Sidewall recombination in mesas, wires and pillars: limits and scaling

Carriers in an etched quantum well can recombine inside it or at its wall. How does the wall's share scale with size? Two answers are needed, one for decay after a pulse and one for steady pumping.

1. The model

The excess density n is uniform through the well's thickness. In the plane it obeys

∂n/∂t = D∇²n − n/τ₀ + G,

with constant ambipolar diffusivity D, interior lifetime τ₀ and uniform generation G. At the wall the outward flux is Sn, where S is the constant sidewall recombination velocity.

Integrate over a mesa of area A and perimeter P. If the density at the wall has the uniform value n_edge, the wall adds to 1/τ₀ the rate

k = (P/A) S n_edge/⟨n⟩,

where ⟨n⟩ is the mean density. For a disk of radius R, P/A = 2/R.

Pause and predict: how many dimensionless groups control kR/S?

The quantities S, D, R and τ₀ contain two dimensions, length and time, so there are two groups. Take H = SR/D and ρ = R/Λ, with diffusion length Λ = √(Dτ₀). A useful combination is σ = SΛ/D = H/ρ.

2. Decay after a pulse

Set G = 0. The slowest mode is n ∝ J₀(br) exp[−t(1/τ₀ + 1/τ_s)], with

1/τ_s = Db², b J₁(bR)/J₀(bR) = S/D.

Write x = bR, so that xJ₁(x)/J₀(x) = H. The required root lies between 0 and j, the first zero of J₀, j = 2.405. The lifetime τ₀ has dropped out of τ_s, which leaves H as the one control parameter.

Predict the limit of small H before reading on.

The density is then nearly flat, so n_edge/⟨n⟩ tends to 1 and the rate to 2S/R. For the correction, J₀ ≈ 1 − x²/4 and J₁ ≈ x/2 − x³/16 give x²/2 + x⁴/16 ≈ H. Hence x² ≈ 2H(1 − H/4), and

1/τ_s ≈ (2S/R)(1 − SR/(4D)).

Now let H become large. Does the rate grow without bound?

No: x approaches j. Put x = j − δ; then J₀(x) ≈ J₁(j)δ, so δ ≈ j/H and

1/τ_s ≈ (j²D/R²)(1 − 2D/(SR)).

The leading laws cross where 2H = j², at H = 2.89. Across this point the size scaling changes from 1/R to 1/R².

A long wire of width w, with carriers diffusing across it, has the mode cos(βu), u being measured from the middle. Its added rate is Dβ², with β tan(βw/2) = S/D, and tends to 2S/w for small Sw/D. A square mesa of side L is a product of two such modes with w = L, so its rate is 2Dβ²:

small SL/D: (4S/L)(1 − SL/(6D));
large SL/D: (2π²D/L²)(1 − 4D/(SL)).

3. Steady uniform pumping

Predict: will a very large mesa again show a 1/R² law?

Solve first. With I₀, I₁ and I₂ the modified Bessel functions, the disk profile is

n = Gτ₀ {1 − σI₀(r/Λ)/[σI₀(ρ) + I₁(ρ)]}.

Using I₀(ρ) − 2I₁(ρ)/ρ = I₂(ρ) in the mean density gives

k = (2S/R)/[1 + σ I₂(ρ)/I₁(ρ)].

Small disk, ρ ≪ 1: I₂/I₁ ≈ (ρ/4)(1 − ρ²/24), so

k ≈ (2S/R)/[1 + (H/4)(1 − ρ²/24)].

When H is small too, the first correction, −H/4, equals that of the decay mode.

Large disk, ρ ≫ 1: I₂/I₁ ≈ 1 − 3/(2ρ), so

k ≈ [(2S/R)/(1 + σ)] {1 + 3σΛ/[2R(1 + σ)]}.

The leading term is (P/A)S/(1 + SΛ/D). It follows equally from a straight edge, where the density is Gτ₀/(1 + σ), and so holds to leading order for a large square as well. The scaling is 1/R, because pumping refills a rim of width Λ. The late decay has no such refilling and follows 1/R².

The two leading forms of I₂/I₁, ρ/4 and 1, cross at R = 4Λ. Wall-limited loss gives way to diffusion-limited loss near H = 4 for small disks and near σ = 1 for large ones.

4. One parameter at a time

Cover the right-hand sides and predict each, holding the other parameters fixed.

S → 0: both rates → 2S/R. The steady correction factor is 1 − σI₂/I₁.
S → ∞: decay → j²D/R²; steady → [2D/(RΛ)] I₁/I₂, with correction factor 1 − I₁/(σI₂).
D → ∞: both → (2S/R)(1 − H/4).
D → 0: decay → j²D/R²; steady → (2/R)√(D/τ₀).
τ₀ → 0: steady → (2S/R)(1 − σ); the decay contribution is unchanged.
τ₀ → ∞: steady → (2S/R)/(1 + H/4).
R → 0: both → (2S/R)(1 − H/4).
R → ∞: decay → j²D/R²; steady → (2S/R)/(1 + σ).

5. A 10 µm-class etched post

Take a model GaAs quantum-well aperture of diameter 10 µm, with assumed D = 10 cm²/s, τ₀ = 2 ns and S = 1 × 10⁵ cm/s. Then

Λ = 1.41 µm, H = 5.00, ρ = 3.54, σ = 1.41.

Predict which side of each crossover this post occupies.

The decay crossover lies at a diameter of 5.78 µm, so the post is on the diffusion-limited side. Under steady pumping the leading forms for small and large S cross where σI₂(ρ)/I₁(ρ) = 1. Here this quantity is 0.878, below 1, so the post is on the wall-limited side. The radius is smaller than 4Λ = 5.66 µm, so the post has not passed the size crossover.

Added rates, in ns⁻¹:

flat-density law 2S/R: 0.400
slowest decay mode: 0.158
steady pumping, full formula: 0.213
steady pumping, large-disk leading term: 0.166
the same with its first correction: 0.207

The late-time lifetime is 1.52 ns. Under steady pumping the wall takes a fraction kτ₀/(1 + kτ₀) = 0.299 of the generated carriers.

Now vary S, using two further assumed values. Predict which rate responds more weakly at the upper end.

S = 1000 cm/s: H = 0.0500, decay 0.00395 ns⁻¹, steady 0.00397 ns⁻¹.
S = 1 × 10⁶ cm/s: H = 50.0, decay 0.222 ns⁻¹, steady 0.409 ns⁻¹.

From the middle S to the upper one, the decay rate grows by a factor of 1.40 and the steady rate by 1.92, although S grows tenfold.

Last prediction: at what diameter does the wall take half the carriers, with the original S?

Setting kτ₀ = 1 in the full steady formula gives 5.11 µm. The flat-density law would give 4Sτ₀ = 8.00 µm. The difference comes from the density drop towards the wall, which lowers the loss there.

Both rates start close to the flat-density law in small posts, but in large ones the decay rate bends down to the 1/R² diffusion limit while the steady rate returns to a 1/R slope, below the flat-density line. The figure plots the added rates against diameter, with D = 10 cm²/s, τ₀ = 2 ns and S = 1 × 10⁵ cm/s held fixed. The horizontal line marks 1/τ₀, and the steady curve crosses it where the wall takes half the carriers.

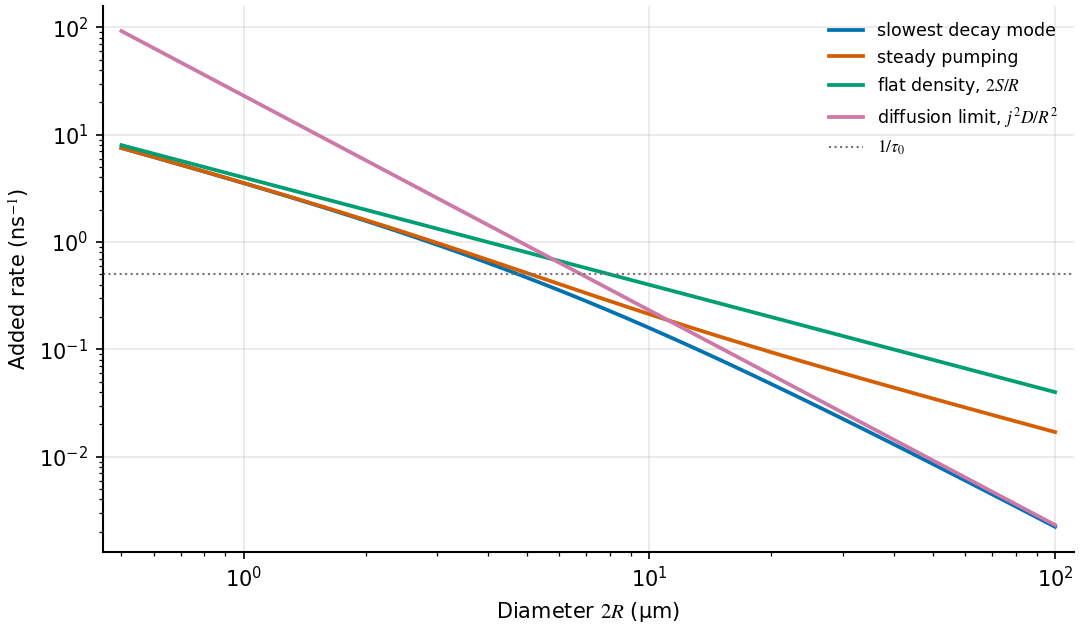

